# Saturation moment and Curie constant of an Ising powder

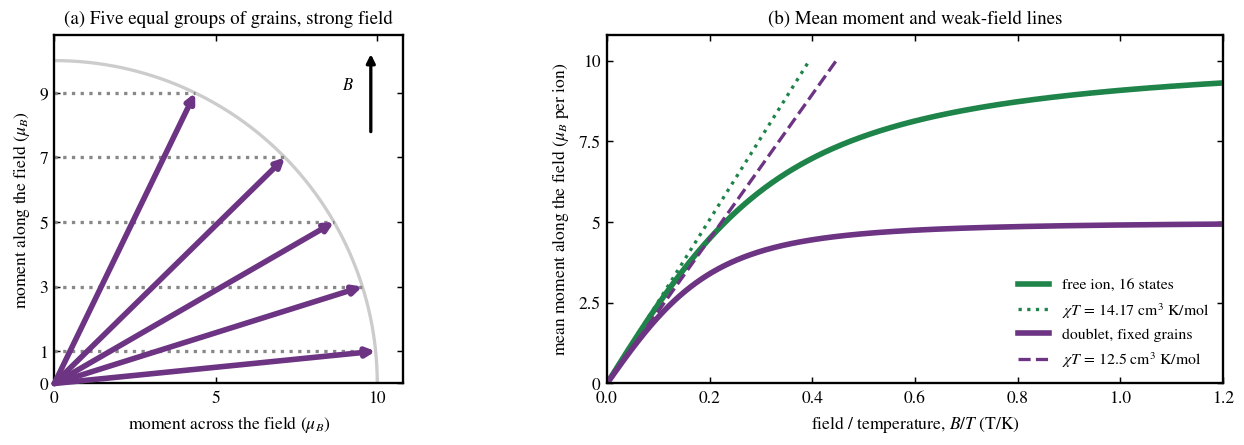

The purple curves are calculated for non-interacting Dy³⁺ ions in randomly oriented, fixed grains. Only the lowest doublet is kept, so each moment $\mu$ points one way or the other along its grain's axis. Its saturation moment and its weak-field $\chi T$ then fix each other, with no need to know $\mu$.

## Derivation

Let $p\ge0$ be the size of the moment's projection on the field, in $\mu_B$. The two states have projections $\pm p$, so the mean moment of a grain, per ion, is

$$m=p\tanh\!\left(\frac{p\,\mu_BB}{kT}\right).$$

A strong field gives $m\to p$, a weak one $m\to p^2\mu_BB/kT$. With $C=N_A\mu_B^2/3k=0.125$ cm³ K/mol, the powder has

$$M_s=\langle p\rangle,\qquad \chi T=3C\langle p^2\rangle .$$

For random axes $p$ is spread evenly from 0 to $\mu$, hence $\langle p\rangle=\mu/2$ and $\langle p^2\rangle=\mu^2/3=\tfrac43M_s^2$. Therefore

$$\boxed{\chi T=4C\,M_s^2\simeq\tfrac12M_s^2}$$

with $\chi T$ in cm³ K/mol and $M_s$ in $\mu_B$.

## Test

In panel (a), average the five marked heights: this is $M_s$, the level that the solid purple curve in (b) approaches. Square it and halve it, then compare with the legend entry of the dashed line. The squares of the same heights average 33, against $\mu^2/3=33.3$, so five groups already represent the powder well.

Now try the solid green curve, the free ion. It passes 9 within the panel, so the rule would demand $\chi T>40$; the dotted line has 14.17. A strong field selects the free-ion state with the largest projection, whereas a fixed axis keeps its tilt.

The factor thus tests the grains as well as the ion. If all axes lay along the field, $\langle p^2\rangle=M_s^2$ and the factor would fall from 0.50 to 0.38. In a real solid, the small linear moment induced through excited crystal-field states must be subtracted before $M_s$ is read.